# Two carbon activities in one gas

A gas that contains CO, CO₂, H₂ and H₂O can exchange carbon with a solid in two ways:

$$\text{(B)}\quad 2\,\mathrm{CO} = \mathrm{C} + \mathrm{CO_2}, \qquad\qquad \text{(H)}\quad \mathrm{CO} + \mathrm{H_2} = \mathrm{C} + \mathrm{H_2O}.$$

Each reaction assigns the gas a carbon activity. The six problems below find the factor between the two activities, explain it, and apply it to a quenched process exhaust. Where a paragraph begins with **Predict**, write down your answer before reading on.

**Conventions.** The gases are ideal. The symbol $p_i$ is the partial pressure of species $i$ divided by the standard pressure $p^\circ$ = 10⁵ Pa, so $p_i = x_i P/p^\circ$ with mole fraction $x_i$ and total pressure $P$. Carbon activity $a$ refers to graphite: $\mu_\mathrm{C} = \mu^\circ_\mathrm{C} + RT\ln a$. The effect of pressure on the chemical potential of the solid is neglected, so graphite has $a = 1$ at every pressure. Equilibrium constants are $K = \exp(-\Delta G^\circ/RT)$, for the reactions as written.

## Problem 1: What does it mean to infer an activity?

Define the activity inferred from a reaction as the value of $a$ at which that reaction has zero reaction Gibbs energy in the actual gas. Find $a_\mathrm{B}$ from reaction B and $a_\mathrm{H}$ from reaction H. Then find which way each reaction runs on a solid of some other activity $a$.

### Solution

For reaction B, products minus reactants gives

$$\Delta G_\mathrm{B} = \mu_\mathrm{C} + \mu_\mathrm{CO_2} - 2\mu_\mathrm{CO} = \Delta G^\circ_\mathrm{B} + RT\ln\frac{a\,p_\mathrm{CO_2}}{p_\mathrm{CO}^2}.$$

Set this to zero and use $\Delta G^\circ_\mathrm{B} = -RT\ln K_\mathrm{B}$:

$$a_\mathrm{B} = K_\mathrm{B}\,\frac{p_\mathrm{CO}^2}{p_\mathrm{CO_2}}.$$

**Predict** the matching expression for reaction H. Which species goes into the denominator?

The gaseous product does, which is now water vapour:

$$a_\mathrm{H} = K_\mathrm{H}\,\frac{p_\mathrm{CO}\,p_\mathrm{H_2}}{p_\mathrm{H_2O}}.$$

With these definitions the reaction Gibbs energies on a solid of activity $a$ become

$$\Delta G_\mathrm{B} = RT\ln\frac{a}{a_\mathrm{B}}, \qquad \Delta G_\mathrm{H} = RT\ln\frac{a}{a_\mathrm{H}}.$$

A reaction that is not coupled to another runs in the direction that lowers the Gibbs energy. Reaction B therefore deposits carbon when $a < a_\mathrm{B}$ and removes it when $a > a_\mathrm{B}$. Reaction H follows the same rule with $a_\mathrm{H}$.

Nothing in the definitions forces $a_\mathrm{B}$ and $a_\mathrm{H}$ to agree. Each one uses a different set of partial pressures.

**Predict:** if you divide $a_\mathrm{B}$ by $a_\mathrm{H}$, carbon drops out. Which reaction among the four gases should be left?

## Problem 2: The factor between the two activities

Let the water-gas shift be

$$\text{(W)}\quad \mathrm{CO} + \mathrm{H_2O} = \mathrm{CO_2} + \mathrm{H_2},$$

with equilibrium constant $K_w$ and actual quotient

$$Q_w = \frac{p_\mathrm{CO_2}\,p_\mathrm{H_2}}{p_\mathrm{CO}\,p_\mathrm{H_2O}}.$$

Express $a_\mathrm{B}/a_\mathrm{H}$ through $K_w$ and $Q_w$, and state when the two activities agree.

### Solution

Divide the two results of Problem 1. One factor of $p_\mathrm{CO}$ cancels:

$$\frac{a_\mathrm{B}}{a_\mathrm{H}} = \frac{K_\mathrm{B}}{K_\mathrm{H}}\cdot\frac{p_\mathrm{CO}\,p_\mathrm{H_2O}}{p_\mathrm{CO_2}\,p_\mathrm{H_2}} = \frac{K_\mathrm{B}}{K_\mathrm{H}}\cdot\frac{1}{Q_w}.$$

The ratio of constants follows from subtracting reaction H from reaction B. The stoichiometric numbers, negative for reactants, are:

| | CO | CO₂ | H₂ | H₂O | C |
|---|---|---|---|---|---|
| B | −2 | 1 | 0 | 0 | 1 |
| H | −1 | 0 | −1 | 1 | 1 |
| B − H | −1 | 1 | 1 | −1 | 0 |

The last row is reaction W. Standard Gibbs energies subtract in the same way, $\Delta G^\circ_w = \Delta G^\circ_\mathrm{B} - \Delta G^\circ_\mathrm{H}$, so the constants divide: $K_w = K_\mathrm{B}/K_\mathrm{H}$. Hence

$$\boxed{\;\frac{a_\mathrm{B}}{a_\mathrm{H}} = \frac{K_w}{Q_w}\;}$$

The two activities agree if and only if $Q_w = K_w$, which is the condition for shift equilibrium.

**Predict:** does compressing the gas at fixed composition and temperature change this ratio?

It does not. Both inferred activities are proportional to $P$, since each has two partial pressures above one. In $Q_w$ the pressure cancels, because the shift has two gas molecules on each side.

The logarithm gives the same result as an energy:

$$RT\ln\frac{a_\mathrm{B}}{a_\mathrm{H}} = RT\ln\frac{K_w}{Q_w} = -\Delta G_w .$$

The two carbon potentials differ by the driving force of the shift. If the shift still tends to run forward, toward CO₂ and H₂, then $Q_w < K_w$ and $a_\mathrm{B}$ is the larger of the two.

## Problem 3: A solid caught between two verdicts

Suppose $a_\mathrm{H} < a < a_\mathrm{B}$ for a carbon-bearing solid of activity $a$. Both reactions proceed on its surface, uncoupled. What does each do to the solid, and what happens to the gas if their rates are equal?

### Solution

Since $a < a_\mathrm{B}$, reaction B runs forward and deposits carbon. Since $a > a_\mathrm{H}$, reaction H runs backward and removes it:

$$2\,\mathrm{CO} \to \mathrm{C} + \mathrm{CO_2}, \qquad \mathrm{C} + \mathrm{H_2O} \to \mathrm{CO} + \mathrm{H_2}.$$

**Predict** the sum of these two steps.

The carbon cancels, together with one CO, and the sum is

$$\mathrm{CO} + \mathrm{H_2O} \to \mathrm{CO_2} + \mathrm{H_2}.$$

At equal rates the solid neither gains nor loses carbon, while the gas moves toward shift equilibrium. The constant amount of carbon is therefore a steady state and no equilibrium. The driving forces of the two steps add up to that of the shift:

$$RT\ln\frac{a_\mathrm{B}}{a} + RT\ln\frac{a}{a_\mathrm{H}} = RT\ln\frac{a_\mathrm{B}}{a_\mathrm{H}} = -\Delta G_w .$$

The activity $a$ of the solid sets how the total is divided between the steps, and it cancels from the total.

## Problem 4: How a quench creates the disagreement

A gas is in shift equilibrium at temperature $T_f$. It is then cooled to $T$ so fast that its composition stays fixed. Take the enthalpy $\Delta H_w$ and entropy $\Delta S_w$ of the shift as independent of temperature. Find $a_\mathrm{B}/a_\mathrm{H}$ at $T$, and find $T_f$ from a measured $Q_w$.

### Solution

**Predict:** which of the two quantities $K_w$ and $Q_w$ changes during the quench?

The quotient depends on composition, which is frozen, so it keeps the value $Q_w = K_w(T_f)$. The constant follows the temperature. With

$$\ln K_w(T) = -\frac{\Delta H_w}{RT} + \frac{\Delta S_w}{R},$$

the entropy cancels from the ratio:

$$\frac{a_\mathrm{B}}{a_\mathrm{H}} = \frac{K_w(T)}{K_w(T_f)} = \exp\!\left[-\frac{\Delta H_w}{R}\left(\frac1T - \frac1{T_f}\right)\right].$$

For cooling, the bracket $1/T - 1/T_f$ is positive. If the shift is exothermic, $\Delta H_w < 0$, the exponent is positive and $a_\mathrm{B} > a_\mathrm{H}$ after the quench.

To recover the freezing temperature, set $\ln K_w(T_f) = \ln Q_w$ and solve:

$$T_f = \frac{\Delta H_w}{\Delta S_w - R\ln Q_w}.$$

A disagreement between the two activities thus carries information about where the gas was last in shift equilibrium.

## Problem 5: Which activity survives when the shift catches up?

Hold the quenched gas at constant $T$ and $P$, and let the shift alone proceed until $Q_w = K_w$. Take $K_w > 1$ and an initial $Q_w < K_w$. Find the final composition. Does the common activity lie between the initial $a_\mathrm{H}$ and $a_\mathrm{B}$?

### Solution

Let $\xi$ be the amount of CO converted per mole of total gas. The shift conserves the number of gas molecules, so the mole fractions become $x_\mathrm{CO}-\xi$, $x_\mathrm{H_2O}-\xi$, $x_\mathrm{CO_2}+\xi$ and $x_\mathrm{H_2}+\xi$. Equilibrium requires $f(\xi)=0$ with

$$f(\xi) = K_w(x_\mathrm{CO}-\xi)(x_\mathrm{H_2O}-\xi) - (x_\mathrm{CO_2}+\xi)(x_\mathrm{H_2}+\xi).$$

Multiplying out gives $f = (K_w-1)\xi^2 - B\xi + D$, where

$$B = K_w(x_\mathrm{CO}+x_\mathrm{H_2O}) + x_\mathrm{CO_2}+x_\mathrm{H_2}, \qquad D = K_w x_\mathrm{CO}x_\mathrm{H_2O} - x_\mathrm{CO_2}x_\mathrm{H_2}.$$

At $\xi = 0$, $f = D > 0$ because $Q_w < K_w$. When the scarcer reactant is used up, $f < 0$. One root lies between these points. The other lies above them, because $f$ grows without bound at large $\xi$ for $K_w > 1$. The physical root is the smaller one:

$$\xi = \frac{2D}{B + \sqrt{B^2 - 4(K_w-1)D}}.$$

**Predict:** as $\xi$ grows, does $a_\mathrm{B}$ rise or fall? And $a_\mathrm{H}$?

Differentiate the logarithms of the expressions from Problem 1:

$$\frac{d\ln a_\mathrm{B}}{d\xi} = -\frac{2}{x_\mathrm{CO}-\xi} - \frac{1}{x_\mathrm{CO_2}+\xi},$$

$$\frac{d\ln a_\mathrm{H}}{d\xi} = -\frac{1}{x_\mathrm{CO}-\xi} + \frac{1}{x_\mathrm{H_2}+\xi} + \frac{1}{x_\mathrm{H_2O}-\xi}.$$

The first is negative, so $a_\mathrm{B}$ falls. The second has terms of both signs. If $x_\mathrm{H_2O} \le x_\mathrm{CO}$ at the start, the same order holds at every later $\xi$, since both lose the same amount. The last term then at least offsets the first, and $a_\mathrm{H}$ rises. Under this condition the common activity lies between the two initial values.

Without the condition, the answer can differ. If $1/x_\mathrm{CO} > 1/x_\mathrm{H_2} + 1/x_\mathrm{H_2O}$, then $a_\mathrm{H}$ falls at first as well. For a gas close enough to shift equilibrium, the common activity then lies below both initial values.

## Problem 6: Quenched exhaust sampled at 600 K

A model exhaust leaves a hot-wall process chamber, is quenched, and is sampled at 600 K and 10⁵ Pa. The analysis, with water vapour included, gives these mole fractions:

| CO | CO₂ | H₂ | H₂O | N₂ |
|---|---|---|---|---|
| 0.20 | 0.06 | 0.25 | 0.08 | 0.41 |

Nitrogen is treated as inert. The model uses assumed, temperature-independent reaction data:

| Reaction | $\Delta H^\circ$ (kJ/mol), assumed | $\Delta S^\circ$ (J/(mol K)), assumed |
|---|---|---|
| B | −170 | −175 |
| H | −135 | −143 |

1. Find both carbon activities and check their ratio.
2. Find the freezing temperature, on the premise that the gas was in shift equilibrium when its composition froze.
3. Find the common activity after the shift has relaxed at 600 K.
4. Part of the unrelaxed sample expands into a cell at 2 Pa and 600 K, with its composition unchanged. What do the two reactions do to graphite there?

### Solution

**1. Two activities.** Subtracting the rows of the data table gives the shift values $\Delta H_w$ = −35 kJ/mol and $\Delta S_w$ = −32 J/(mol K). At 600 K the constants are $K_\mathrm{B}$ = 4.56 × 10⁵, $K_\mathrm{H}$ = 1.92 × 10⁴ and $K_w$ = 23.7. The analysis gives $Q_w$ = 0.938.

**Predict:** which inferred activity is larger?

Here $Q_w < K_w$, so it must be $a_\mathrm{B}$. The formulas of Problem 1 give

- $a_\mathrm{B}$ = 3.04 × 10⁵,
- $a_\mathrm{H}$ = 1.20 × 10⁴.

Their quotient is 25.3, and $K_w/Q_w$ is 25.3, as Problem 2 requires. In energy the disagreement is $RT\ln(a_\mathrm{B}/a_\mathrm{H})$ = 16.1 kJ/mol. Both activities exceed 1, so at this pressure both reactions tend to deposit graphite. They agree on the direction and disagree on the driving force.

**2. Freezing temperature.** Problem 4 gives $T_f$ = 1112 K. At that temperature and the same pressure, the two formulas return one common activity, 0.0463. It is below 1, so the gas there would remove carbon from graphite. In this model the quench turns a carbon-removing gas into one that tends to deposit carbon, and it also splits the single activity into two.

The two curves cross at $T_f$ and move apart as the gas cools below it, with $a_\mathrm{B}$ on top. They show the activities inferred from reactions B and H against temperature, for the analysed composition held fixed at 10⁵ Pa. Both rise through 1 on the way down to the sampling temperature, $a_\mathrm{B}$ before $a_\mathrm{H}$.

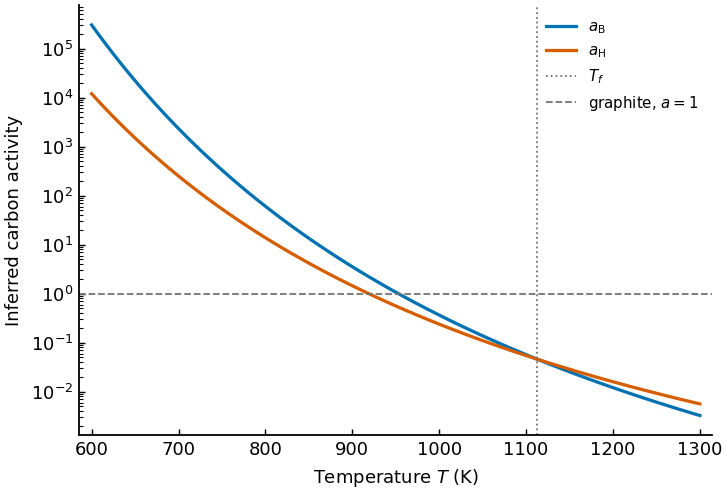

**3. After relaxation.** Problem 5 gives $\xi$ = 0.0672. The new mole fractions are 0.133 for CO, 0.127 for CO₂, 0.317 for H₂ and 0.0128 for H₂O. Both reactions now yield $a$ = 6.32 × 10⁴. The sample began with less H₂O than CO, so this value had to lie between the two initial activities, and it does.

**4. The low-pressure cell.** **Predict:** the ratio of the activities is unchanged by expansion. Can the verdicts on graphite still change?

They can, because each activity is proportional to $P$ and can cross 1. The crossing pressures follow from $a_\mathrm{B}=1$ and $a_\mathrm{H}=1$:

$$P_\mathrm{B} = p^\circ\,\frac{x_\mathrm{CO_2}}{K_\mathrm{B}\,x_\mathrm{CO}^2}, \qquad P_\mathrm{H} = p^\circ\,\frac{x_\mathrm{H_2O}}{K_\mathrm{H}\,x_\mathrm{CO}\,x_\mathrm{H_2}}, \qquad \frac{P_\mathrm{H}}{P_\mathrm{B}} = \frac{K_w}{Q_w}.$$

Their values are $P_\mathrm{B}$ = 0.329 Pa and $P_\mathrm{H}$ = 8.34 Pa. The cell pressure lies between them:

| In the cell | Activity | Effect on graphite |
|---|---|---|
| Reaction B | 6.08 | deposits carbon |
| Reaction H | 0.240 | removes carbon |
| Both, after the shift has relaxed | 1.26 | deposit carbon |

The first two rows are the case of Problem 3: graphite sits between two opposite verdicts, and the two steps together drive the shift. In the third row the gas has reached shift equilibrium at the cell conditions before it meets graphite. The verdicts then coincide, because $K_w/Q_w$ has become 1.